# Comb threshold and comb spacing in a two-mode plate

**Lecturer:** Your sheet carries a heading, "Wrong attempt", and we keep it there. The result is wrong because it takes the comb spacing from a detuning. The model comes first, since your attempt and the mended one share it.

## Shared ground

**Student:** The model is an aluminium nitride plate with two flexural modes, $\omega_2$ near $2\omega_1$, driven at $\omega_d$ near $\omega_2$. The envelopes multiply $e^{-i\omega_d t/2}$ for mode 1 and $e^{-i\omega_d t}$ for mode 2:

$$\dot A_1=-(\Gamma_1+i\delta_1)A_1+A_1^*A_2,\qquad \dot A_2=-(\Gamma_2+i\delta_2)A_2-A_1^2+F .$$

**Lecturer:** State the conventions.

**Student:** $\delta_1=\omega_1-\omega_d/2$ and $\delta_2=\omega_2-\omega_d$. The amplitudes are scaled so that the coupling coefficients are $1$ and $-1$. So $A_1$ and $A_2$ are rates, and $F$ is a rate squared. Both damping rates are positive, and $F$ is constant.

For numbers I use assumed model rates: $\Gamma_1=$ 1000 s$^{-1}$, $\Gamma_2=$ 2000 s$^{-1}$, $\delta_1=$ 10000 s$^{-1}$ and $\delta_2=$ −4000 s$^{-1}$. The signs place the drive between $\omega_2$ and $2\omega_1$, off resonance with both.

**Lecturer:** And the locked state?

**Student:** It is the steady state with $A_1=re^{i\phi}$, $r>0$. The first equation gives $A_2=(\Gamma_1+i\delta_1)e^{2i\phi}$. I disturb it as

$$A_1=(r+x+iy)e^{i\phi},\qquad A_2=(\Gamma_1+i\delta_1+p+iq)e^{2i\phi},$$

and keep first-order terms:

$$\begin{aligned}
\dot x&=2\delta_1y+rp, & \dot y&=-2\Gamma_1y+rq,\\
\dot p&=-2rx-\Gamma_2p+\delta_2q, & \dot q&=-2ry-\delta_2p-\Gamma_2q .
\end{aligned}$$

With $N=2r^2=2|A_1|^2$ and disturbances proportional to $e^{\lambda t}$, the determinant condition is

$$\lambda(\lambda+2\Gamma_1)\left[(\lambda+\Gamma_2)^2+\delta_2^2\right]+2(\lambda+\Gamma_1)(\lambda+\Gamma_2)N+N^2-2\delta_1\delta_2N=0 .$$

**Lecturer:** Write it as $\lambda^4+c_3\lambda^3+c_2\lambda^2+c_1\lambda+c_0=0$, with $S=\Gamma_1+\Gamma_2$ and $P=\Gamma_2^2+\delta_2^2$:

$$\begin{aligned}
c_3&=2(\Gamma_1+\Gamma_2), & c_2&=P+2(2\Gamma_1\Gamma_2+N),\\
c_1&=2(\Gamma_1P+NS), & c_0&=N(N+2\Gamma_1\Gamma_2-2\delta_1\delta_2).
\end{aligned}$$

Up to here your sheet is right.

## Wrong attempt

**Student:** Under protest, here are the lines.

**W1.** At the comb threshold a pair of eigenvalues sits on the imaginary axis, $\lambda=\pm i\omega$, and $\omega$ is the comb spacing.

**W2.** Mode 2 rings at $\omega_2$ while the drive sits at $\omega_d$. They beat at $|\delta_2|$, so $\omega=|\delta_2|$.

**W3.** The imaginary part of the quartic at $\lambda=i\omega$ gives $c_1=c_3\omega^2$, hence

$$N_{\text{wrong}}=\delta_2^2-\frac{\Gamma_1P}{S}.$$

**W4.** For the model plate this gives a threshold $2|A_1|^2=$ 9.33 × 10⁶ s$^{-2}$ and a spacing of 637 Hz.

I still don't see the harm. The threshold is positive, and it came from the correct quartic.

## The symptom

**Lecturer:** It came from half of the quartic. A complex equation has a real part too:

$$\omega^4-c_2\omega^2+c_0=0 .$$

Insert your $N$ and your $\omega$.

**Student:** Divided by $\omega^4$, the left side is 1.49. It should be zero.

**Lecturer:** So $i|\delta_2|$ isn't an eigenvalue at your threshold. Solve the full quartic at that same amplitude, and one pair of roots has real part 955 s$^{-1}$ and imaginary parts ± 4570 s$^{-1}$. The real part is positive, so the disturbance is already growing where you claim it is marginal.

**Student:** Perhaps that is an accident of the numbers I assumed.

**Lecturer:** Then look at the formula without numbers. Where is $\delta_1$ in $N_{\text{wrong}}$?

**Student:** It isn't there.

**Lecturer:** Yet $\delta_1$ stands in $c_0$, which is part of the real equation you dropped. Your formula promises the same threshold at $\delta_1=0$. Once both equations are used, we'll see that no imaginary pair exists in that case.

## The faulty line

**Student:** W1 is the definition of the threshold, and W3 is algebra. You must be blaming W2. But mode 2 does ring at $\delta_2$ in this frame!

**Lecturer:** It does when $N=0$. The quartic then factorises, with roots $0$, $-2\Gamma_1$ and $-\Gamma_2\pm i\delta_2$. What is the real part of your ringing pair?

**Student:** $-\Gamma_2$. It decays.

**Lecturer:** So at $N=0$ the pair with imaginary part $\delta_2$ isn't on the axis. A threshold needs nonzero $N$, and $N$ enters $c_0$, $c_1$ and $c_2$. The frequency at the crossing has to be found from the quartic at that $N$.

Count the equations as well. The real and imaginary parts are two conditions for two unknowns, $N$ and $\omega$. W2 fixes $\omega$ by hand and leaves two conditions for $N$ alone. You satisfied one of them.

**Student:** So the comb spacing at onset is the imaginary part of the critical eigenvalue, and I have to solve for it.

**Lecturer:** Yes. That replaces W2.

## The mended derivation

**Student:** The imaginary part first. With $K=\Gamma_1P/S$,

$$\omega^2=\frac{c_1}{c_3}=N+K .$$

I put this into the real part:

$$(N+K)^2-\left[P+2(2\Gamma_1\Gamma_2+N)\right](N+K)+N^2+2(\Gamma_1\Gamma_2-\delta_1\delta_2)N=0 .$$

**Lecturer:** Collect powers of $N$.

**Student:** The $N^2$ terms add to $1-2+1=0$. In the linear term the contributions from $K$ cancel. What remains is

$$N\,B=K\,(P+4\Gamma_1\Gamma_2-K),\qquad B=-2\delta_1\delta_2-P-2\Gamma_1\Gamma_2 .$$

Since $P-K=\Gamma_2P/S$, the bracket on the right is $\Gamma_2(P+4\Gamma_1S)/S$. So

$$\boxed{N_c=\frac{\Gamma_1\Gamma_2P\,\left[P+4\Gamma_1(\Gamma_1+\Gamma_2)\right]}{(\Gamma_1+\Gamma_2)^2\left[-2\delta_1\delta_2-P-2\Gamma_1\Gamma_2\right]}},\qquad
\boxed{\omega_c=\sqrt{N_c+\frac{\Gamma_1P}{\Gamma_1+\Gamma_2}}} .$$

**Lecturer:** When is there a threshold?

**Student:** The right side of $NB=K(P+4\Gamma_1\Gamma_2-K)$ is positive, so a positive $N$ needs $B>0$. That forces $\delta_1\delta_2<0$. At $\delta_1=0$ we have $B<0$, and no amplitude puts a pair on the imaginary axis. That kills my formula there.

But you have shown me a crossing, not its direction. Why is the locked state unstable above $N_c$ and not below?

**Lecturer:** Use the Routh–Hurwitz criterion. For $B>0$ and $N>0$ all four coefficients are positive. All roots then have negative real parts if and only if

$$H=c_1c_2c_3-c_1^2-c_3^2c_0>0 .$$

Your real equation, evaluated at $\omega^2=c_1/c_3$ and multiplied by $-c_3^2$, is this $H$. Hence

$$H=4S^2B\,(N_c-N).$$

The locked state is stable for $N<N_c$ and unstable for $N>N_c$.

**Student:** An unstable state is not yet a comb.

**Lecturer:** Right, so check the conditions of Hopf's theorem. At $N_c$ the other two roots have sum $-c_3<0$ and product $c_0/\omega_c^2>0$, so both lie in the left half-plane. By Orlando's formula $H$ is the product of all pairwise sums of roots. At $N_c$ one of those sums vanishes, that of the critical pair. Because $H$ has a simple zero there, the pair crosses the axis at nonzero speed.

The theorem then gives a family of periodic envelopes that shrinks onto the locked state at threshold, with angular frequency tending to $\omega_c$. A periodic envelope puts lines at $\omega_d/2+k\omega$ and $\omega_d+k\omega$ for integer $k$. That is a comb, and its spacing at onset is $\omega_c$. The plate emits it from threshold onward if that family is attracting, which the linear calculation doesn't decide.

## The size of the error

**Student:** Let me also have the drive, since that's the knob I turn. The second steady equation gives

$$|F|^2=\left(\Gamma_1\Gamma_2-\delta_1\delta_2+\tfrac{N}{2}\right)^2+(\Gamma_1\delta_2+\Gamma_2\delta_1)^2 .$$

With $\delta_1\delta_2<0$ it rises with $N$, so a larger threshold amplitude means a larger threshold drive.

**Lecturer:** Put both results side by side for the assumed rates.

| Quantity at threshold | Wrong attempt | Mended |
|---|---|---|
| $N=2\lvert A_1\rvert^2$ (s$^{-2}$) | 9.33 × 10⁶ | 2.54 × 10⁶ |
| Angular spacing (s$^{-1}$) | 4000 | 3030 |
| Spacing (Hz) | 637 | 483 |
| Drive $\lvert F\rvert$ (s$^{-2}$) | 4.93 × 10⁷ | 4.61 × 10⁷ |

**Student:** My threshold in $2|A_1|^2$ is too high by a factor of 3.67. My spacing is too large by 31.8 %, and my drive by 6.94 %.

One last objection. Suppose I had tested W2 on another plate and it had agreed. Wouldn't that have vindicated it?

**Lecturer:** Find out when it agrees. Set $N_c=N_{\text{wrong}}$ and solve for $\delta_1$ with $\delta_2<0$:

$$\delta_1=\frac{1}{2|\delta_2|}\left[P+2\Gamma_1\Gamma_2+\frac{K(P+4\Gamma_1\Gamma_2-K)}{\delta_2^2-K}\right].$$

**Student:** With my other three rates unchanged, that is $\delta_1=$ 4900 s$^{-1}$. There both columns of the table would coincide.

**Lecturer:** And $N_c$ falls as $\delta_1$ grows, while $N_{\text{wrong}}$ stays put. The two curves cross at that one detuning. Agreement there tests the crossing point, not W2. The test that does work at any detuning is to insert $N$ and $\omega$ into both parts of the quartic.

The plot below shows both thresholds against $\delta_1$, with $\Gamma_1=$ 1000 s$^{-1}$, $\Gamma_2=$ 2000 s$^{-1}$ and $\delta_2=$ −4000 s$^{-1}$ held fixed. The mended curve falls through your flat line at $\delta_1=$ 4900 s$^{-1}$. To the left of that crossing your formula puts the threshold too low, and to the right too high.

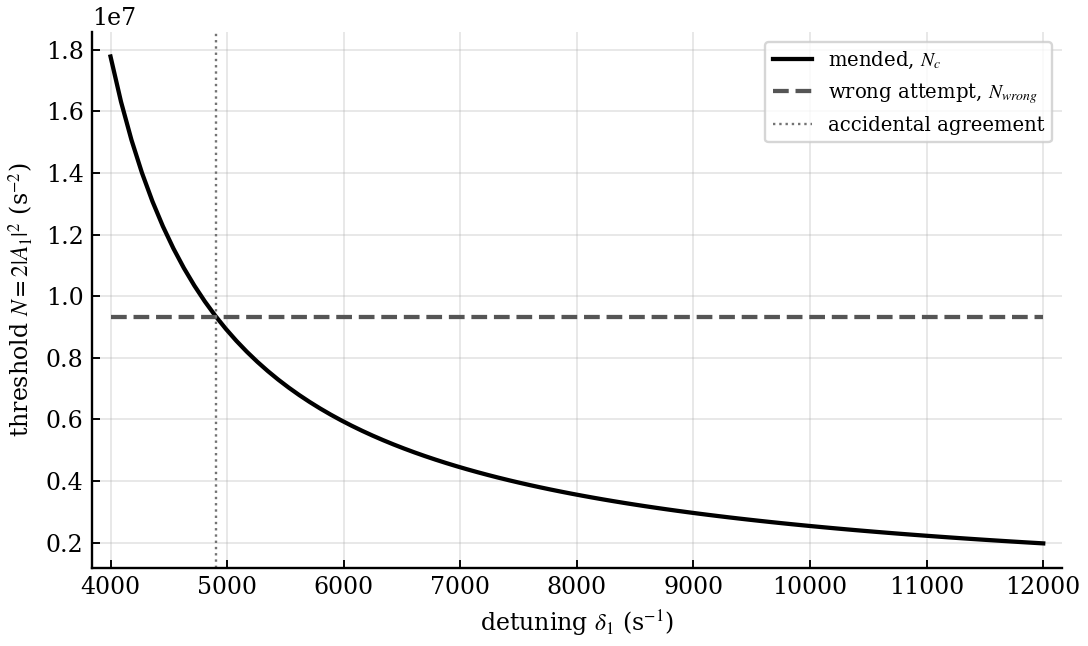

